# The linear–parabolic law for release through a narrow slit

## Premises

**Student:** A silicon nanosheet is released by etching the neighbouring SiGe away from the side. If the etchant supply is steady and the SiGe is uniform, why shouldn't twice the depth take twice the time?

**Lecturer:** Because the etchant has to reach the SiGe through the slit that the etch itself has opened, and that slit keeps growing longer. We will show that the depth $y$ reached after a time $t$ obeys

$$\frac{y^2}{2D}+\frac{y}{k}=\frac{c_0\,t}{N}. \tag{1}$$

The symbols get their meaning from the following premises.

1. **Geometry.** A SiGe layer of thickness $h$ lies between two rigid silicon sheets, and its removal leaves a slit of constant height $h$. The coordinate $x$ runs inward from the mouth at $x=0$ to a flat front at $x=y(t)$, with $y(0)=0$. Nothing varies along the edge of the sheet.
2. **Supply.** The concentration $c(x,t)$ is the number of etchant particles, molecules or radicals, per unit volume, averaged over the slit height. At the mouth it is held at the constant value $c_0$.
3. **Transport.** The flux, counted per unit area of cross-section and positive inward, follows Fick's law, $J=-D\,\partial c/\partial x$, with constant $D$. Reaction products leave without affecting the etchant.
4. **Reaction.** The front consumes $kc_f$ particles per unit area and time, where $c_f=c(y,t)$ and $k$ is constant. All of them go into etching, and removing a unit volume of SiGe takes $N$ of them.
5. **Sidewalls.** The two silicon faces of the slit consume no etchant.

**Student:** I object to the third. Why should a gap a few nanometres high have the same diffusivity as the open gas?

**Lecturer:** The premise doesn't require that. $D$ is the transport coefficient of the slit, so it may depend on the height, the temperature and the way particles leave the walls. What the premise requires is that the flux be proportional to the local gradient, with one coefficient for all $x$, $y$, $c$ and $t$. Equation (1) will be a consequence for slits that meet this condition.

**Student:** And $k$ has the units of a velocity. Is it the speed of the front?

**Lecturer:** No, it is a consumption flux divided by a concentration. The speed of the front follows from counting. In a time $dt$ a unit area of front sweeps out a volume $dy$, which takes $N\,dy$ particles. In the same time it consumes $kc_f\,dt$ particles. With a dot for the time derivative,

$$N\dot y=kc_f. \tag{2}$$

If the solid has $n_s$ atoms per unit volume and each takes $\nu$ etchant particles, then $N=\nu n_s$. The front therefore moves at the fraction $c_f/N$ of $k$.

## The particle balance

**Student:** Equation (2) is no use until I know $c_f$.

**Lecturer:** So we need the profile in the slit. By premise 5, the content of a thin slice changes by the difference between the fluxes through its two faces, $\partial c/\partial t=-\partial J/\partial x$. With Fick's law this is

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad 0<x<y(t). \tag{3}$$

One boundary condition is $c(0,t)=c_0$. The other comes from the balance at the front.

**Student:** Surely that is just $J(y)=kc_f$: what arrives is consumed.

**Lecturer:** That leaves out the motion of the boundary. Take the whole content of the slit per unit cross-section, $Q=\int_0^y c\,dx$. Leibniz's rule and the slice balance give

$$\dot Q=c_f\dot y+J(0)-J(y).$$

But particles enter at the mouth and disappear by reaction at the front, so also $\dot Q=J(0)-kc_f$. Equating the two expressions,

$$J(y)-c_f\dot y=kc_f. \tag{4}$$

Part of the arriving flux reacts, and the part $c_f\dot y$ fills the newly opened volume with etchant.

## The quasi-steady solution

**Lecturer:** Now I add a sixth premise, the **quasi-steady** one. We drop the two terms that describe storage of etchant in the slit, $\partial c/\partial t$ in (3) and $c_f\dot y$ in (4).

**Student:** You have just insisted on one of those terms, and now you throw it away.

**Lecturer:** We will put both back and bound their effect. Without them, (3) says that $\partial^2c/\partial x^2=0$, so the profile is the straight line

$$c(x)=c_0-(c_0-c_f)\frac{x}{y}.$$

The flux is then the same at every $x$, and by (4) it equals the consumption at the front:

$$J=D\,\frac{c_0-c_f}{y}=kc_f.$$

Read this as two statements, $c_0-c_f=Jy/D$ and $c_f=J/k$. Adding them eliminates $c_f$ and gives $c_0=J(y/D+1/k)$. Hence

$$J=\frac{c_0}{y/D+1/k},\qquad c_f=\frac{c_0}{1+ky/D}. \tag{5}$$

Define a resistance as a drop in concentration divided by the flux. The slit then has the resistance $y/D$, the front has the resistance $1/k$, and the two add because the same flux passes through both.

**Student:** The slit height has disappeared. A narrower slit must let fewer particles through.

**Lecturer:** It does, and it has less SiGe to remove in the same proportion. Per unit length of edge, $hJ$ particles arrive in unit time and $hN\dot y$ are needed, so the factor $h$ cancels. Any dependence on the height is carried by the coefficients, such as $D$.

Now insert (5) into (2):

$$N\frac{dy}{dt}=\frac{c_0}{y/D+1/k}.$$

The variables separate. With $y(0)=0$ and constant $c_0$,

$$\int_0^y\left(\frac{y'}{D}+\frac1k\right)dy'=\frac{c_0}{N}\int_0^t dt'.$$

The left side is $y^2/(2D)+y/k$ and the right side is $c_0t/N$, which is equation (1). I will write $t_0(y)$ for the time that this law assigns to a depth $y$:

$$t_0(y)=\frac{N}{c_0}\left(\frac{y^2}{2D}+\frac{y}{k}\right). \tag{6}$$

## What the law says

**Student:** A quadratic has two roots. Which is the depth?

**Lecturer:** Introduce a length and a time,

$$\ell=\frac{D}{k},\qquad \tau=\frac{ND}{k^2c_0}.$$

Multiplying (1) by $k^2/D$ turns it into $\tfrac12(y/\ell)^2+y/\ell=t/\tau$. Completing the square gives $(1+y/\ell)^2=1+2t/\tau$, and the root that starts from $y=0$ is

$$y(t)=\ell\left(\sqrt{1+\frac{2t}{\tau}}-1\right). \tag{7}$$

For $t\ll\tau$, expansion of the square root gives

$$y=v_0t\left(1-\frac{t}{2\tau}+\dots\right),\qquad v_0=\frac{\ell}{\tau}=\frac{kc_0}{N}.$$

The leading term is the linear growth you expected. It contains no $D$, because a short slit delivers nearly the full concentration $c_0$ to the front. For $t\gg\tau$, the leading term of (7) is

$$y\simeq\ell\sqrt{\frac{2t}{\tau}}=\sqrt{\frac{2Dc_0t}{N}}.$$

This is the parabolic growth. It contains no $k$, because $c_f$ has fallen far below $c_0$ and the flux approaches $Dc_0/y$.

**Student:** Then I could use whichever limit is nearer and forget the full formula.

**Lecturer:** You would overestimate the depth either way. Both terms on the left of (1) are positive, so each is smaller than $c_0t/N$. The depth therefore lies below $v_0t$ and below $\sqrt{2Dc_0t/N}$ at every $t>0$. An etch timed with either limit stops before it reaches the intended depth.

**Student:** I find two different crossovers. The resistances in (5) are equal at $y=\ell$, but the two terms in (1) are equal at $y=2\ell$. Hasn't a factor of two gone astray?

**Lecturer:** They answer different questions. Equations (2) and (5) give the present speed,

$$\frac{\dot y}{v_0}=\frac{c_f}{c_0}=\frac{1}{1+y/\ell},$$

which has fallen to one half at $y=\ell$. The elapsed time sums the resistance over all the depths already passed. The slit resistance grows linearly from zero, so its average over those depths is $y/(2D)$, half its final value. This average equals $1/k$ at $y=2\ell$.

Your opening question now has a quantitative answer. From (6),

$$\frac{t_0(2y)}{t_0(y)}=\frac{4y^2+4\ell y}{y^2+2\ell y}=2+\frac{2y}{y+2\ell}. \tag{8}$$

Twice the depth takes between two and four times as long.

**Student:** Can't I restore linear growth by supplying more etchant?

**Lecturer:** No, because $\ell$ doesn't contain $c_0$. Doubling $c_0$ halves the time to every depth and leaves the ratio (8) unchanged. A faster reaction also shortens the time, but however large $k$ becomes, $t_0$ stays above $Ny^2/(2Dc_0)$.

**Student:** Then can depths recorded at several times tell me $D$ and $k$?

**Lecturer:** Divide (6) by $y$:

$$\frac{t_0}{y}=\frac{N}{kc_0}+\frac{N}{2Dc_0}\,y.$$

This is a straight line in $y$, and its intercept divided by twice its slope is $\ell$. Multiplying $D$ and $k$ by a common factor and dividing $c_0$ by that factor leaves the line unchanged. To obtain $D$ and $k$ separately you therefore need $c_0/N$ from independent information.

## Restoring the storage terms

**Student:** You still owe me the discarded terms. The boundary moves, so the profile is never steady. How do I know that the error doesn't build up over a long etch?

**Lecturer:** Drop the sixth premise and return to the full equations (2), (3) and (4). We can bound the error without solving them, by following the first moment of the concentration,

$$M(t)=\int_0^{y(t)}x\,c(x,t)\,dx.$$

Leibniz's rule and (3) give

$$\dot M=y\,c_f\dot y+D\int_0^y x\,\frac{\partial^2c}{\partial x^2}\,dx.$$

Integrate by parts. The boundary term vanishes at the mouth because of the factor $x$, and at the front it is $-yJ(y)$. The remaining integral is $-D\int_0^y(\partial c/\partial x)\,dx=D(c_0-c_f)$. Thus

$$\dot M=-y\,\bigl[J(y)-c_f\dot y\bigr]+D(c_0-c_f).$$

By (4) and (2), the square bracket is $N\dot y$. By (2) again, $c_f=N\dot y/k$. So

$$\dot M=-Ny\dot y+Dc_0-\frac{DN}{k}\,\dot y.$$

Each term is a time derivative. Integrate from $t=0$, where $y$ and $M$ both vanish, and divide by $ND$:

$$\frac{y^2}{2D}+\frac{y}{k}+\frac{M}{ND}=\frac{c_0t}{N}. \tag{9}$$

This follows from premises 1 to 5, and it differs from (1) by a single term.

**Student:** But that term contains the profile, which you don't know.

**Lecturer:** Bounds on the profile are enough. A concentration is not negative, so $M\ge0$. Also, $c$ cannot exceed $c_0$. By the maximum principle for the diffusion equation, the largest value up to any given time is taken in the initial state or on a boundary. The initial slit has zero length and the mouth is at $c_0$, so a larger maximum would have to lie at the front. There Hopf's boundary lemma would require $\partial c/\partial x>0$. But (2) and (4) give $J(y)=kc_f(1+c_f/N)\ge0$, which means $\partial c/\partial x\le0$ at the front.

Hence $0\le c\le c_0$, and so $0\le M\le c_0y^2/2$. Equation (9) says that $t=t_0(y)+M/(Dc_0)$, and therefore

$$0\le t-t_0(y)\le\frac{y^2}{2D}\le\frac{c_0}{N}\,t_0(y). \tag{10}$$

The last step uses $t_0\ge Ny^2/(2Dc_0)$, from (6). Storage delays the front by a fraction of at most $c_0/N$, at every depth and for every $k$. The quasi-steady premise is thus justified when $c_0\ll N$, that is, when a volume of slit holds far fewer particles than it took to clear that volume.

## Restoring the sidewalls

**Student:** That leaves premise 5, which I believe least. Per unit length of edge the walls have an area $2y$ and the front an area $h$. In a deep slit even a weak wall reaction could starve the front.

**Lecturer:** Then replace premise 5 and keep the quasi-steady premise. Let each wall consume $k_wc$ particles per unit area and time without changing $h$, for instance by recombining radicals into an inert product. A slice of thickness $dx$ has a volume $h\,dx$ and a wall area $2\,dx$ per unit length of edge. Its steady balance is $-h\,dJ/dx=2k_wc$, or

$$\frac{d^2c}{dx^2}=\frac{c}{\lambda^2},\qquad \lambda=\sqrt{\frac{Dh}{2k_w}}.$$

The solution with $c=c_f$ and $-D\,dc/dx=kc_f$ at the front is

$$c(x)=c_f\left[\cosh\frac{y-x}{\lambda}+\frac{k\lambda}{D}\sinh\frac{y-x}{\lambda}\right].$$

Setting $c(0)=c_0$ fixes $c_f$, and (2) becomes

$$N\frac{dy}{dt}=\frac{c_0}{(\lambda/D)\sinh(y/\lambda)+(1/k)\cosh(y/\lambda)}.$$

The variables separate again. Integration from $y=0$ gives the time with wall loss,

$$t_w(y)=\frac{N}{c_0}\left[\frac{\lambda^2}{D}\left(\cosh\frac{y}{\lambda}-1\right)+\frac{\lambda}{k}\sinh\frac{y}{\lambda}\right]. \tag{11}$$

**Student:** That doesn't look linear–parabolic at all.

**Lecturer:** Put $u=y/\lambda$ and factor out the two terms of (6):

$$t_w=\frac{N}{c_0}\left[\frac{y^2}{2D}\,f(u)+\frac{y}{k}\,g(u)\right].$$

The two factors and their power series are

$$f(u)=\frac{2(\cosh u-1)}{u^2}=\sum_{n=0}^\infty\frac{u^{2n}}{(n+1)\,(2n+1)!},$$

$$g(u)=\frac{\sinh u}{u}=\sum_{n=0}^\infty\frac{u^{2n}}{(2n+1)!}.$$

Comparison term by term shows that $1\le f\le g$. The ratio $t_w/t_0$ is an average of $f$ and $g$ with positive weights, so

$$1\le\frac{t_w}{t_0}\le\frac{\sinh u}{u}=1+\frac{u^2}{6}+\dots \tag{12}$$

The sidewalls may therefore be neglected when $u^2=2k_wy^2/(Dh)\ll1$. For $y\gg\lambda$ your objection holds: the time (11) grows as $e^{y/\lambda}$, and the parabolic stage of (1) no longer describes the etch.

**Student:** So it isn't enough to say that the walls react much more slowly than the front.

**Lecturer:** Right. For any $k_w>0$, however small compared with $k$, a sufficiently deep slit has $y>\lambda$. The condition compares the depth with $\lambda$, and $\lambda$ doesn't contain $k$.

## Fluorine radicals in a 6 nm slit

**Student:** Give me a case with numbers. Does the quadratic term matter on the scale of a sheet?

**Lecturer:** Take a SiGe layer 6 nm thick under a sheet of width $W$ = 200 nm, etched by fluorine radicals at $T$ = 300 K from both edges. The remaining SiGe separates the two slits until the fronts meet, so each follows (1), and release occurs at $y=W/2$ = 100 nm.

The other parameters define a model system, and the results belong to that model. I assume a radical concentration $c_0$ = 2 × 10¹³ cm$^{-3}$ at the mouth, a front reaction velocity $k$ = 10 m/s, and a solid with $n_s$ = 5 × 10²² cm$^{-3}$. I also assume $\nu$ = 4 radicals per atom removed, corresponding to tetrafluoride products. Then $N$ = 2.0 × 10²³ cm$^{-3}$.

For the diffusivity I assume the kinetic form $D=\bar v\Lambda/3$, with an assumed flight length $\Lambda$ equal to the slit height. The Maxwell mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}$, where $k_B$ is Boltzmann's constant. With the fluorine mass $m$ = 19 amu it is 578 m/s, so $D$ = 0.0116 cm²/s.

These inputs give $\ell$ = 116 nm, $\tau$ = 116 s and an initial speed $v_0$ = 1 nm/s. Equations (5) and (6) then give the following values for a front with SiGe still ahead of it.

| Depth $y$ (nm) | Linear term of $t_0$ (s) | Quadratic term of $t_0$ (s) | $t_0$ (s) | $c_f/c_0$ |
|---|---|---|---|---|
| 25 | 25.0 | 2.7 | 27.7 | 0.822 |
| 50 | 50.0 | 10.8 | 60.8 | 0.698 |
| 100 | 100.0 | 43.2 | 143.2 | 0.536 |
| 200 | 200.0 | 173.0 | 373.0 | 0.366 |

Our sheet is released after 143 s. A sheet twice as wide, given in the last row, takes 2.60 times as long, as (8) requires.

The etch time $t$ runs along the horizontal axis of the logarithmic plot, which compares the depth (7) with its two limits for $\ell$ = 116 nm and $\tau$ = 116 s, with inert sidewalls and SiGe still ahead of the front. The depth stays below both limits and bends gradually from the linear one toward the parabolic one, which cross at $t=2\tau$ = 231 s. Our sheet reaches its release depth of 100 nm within this bend, where neither limit is accurate.

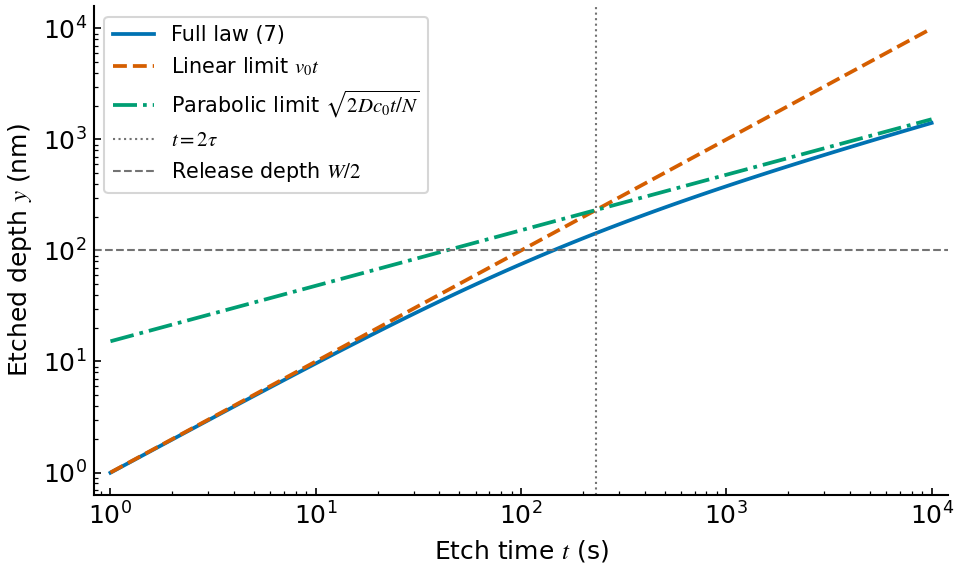

**Student:** At release the linear term is still the larger one. What if I time the etch from the initial speed anyway?

**Lecturer:** You would stop after 100 s. By (7) each front would then stand at 75.4 nm, and a SiGe core 49.2 nm wide would still hold the sheet.

**Student:** And the two effects that the law leaves out?

**Lecturer:** For storage, $c_0/N$ = 1.0 × 10⁻¹⁰, and (10) limits the delay at release to 4.3 ns. For the sidewalls, assume $k_w$ = 0.01 m/s. Then $\lambda$ = 589 nm and $u$ = 0.170 at release. Equation (11) lengthens the release time by 0.41 %, within the bound of 0.48 % from (12). Each correction is below one per cent, while the quadratic term supplies 30 % of the model's release time of 143 s.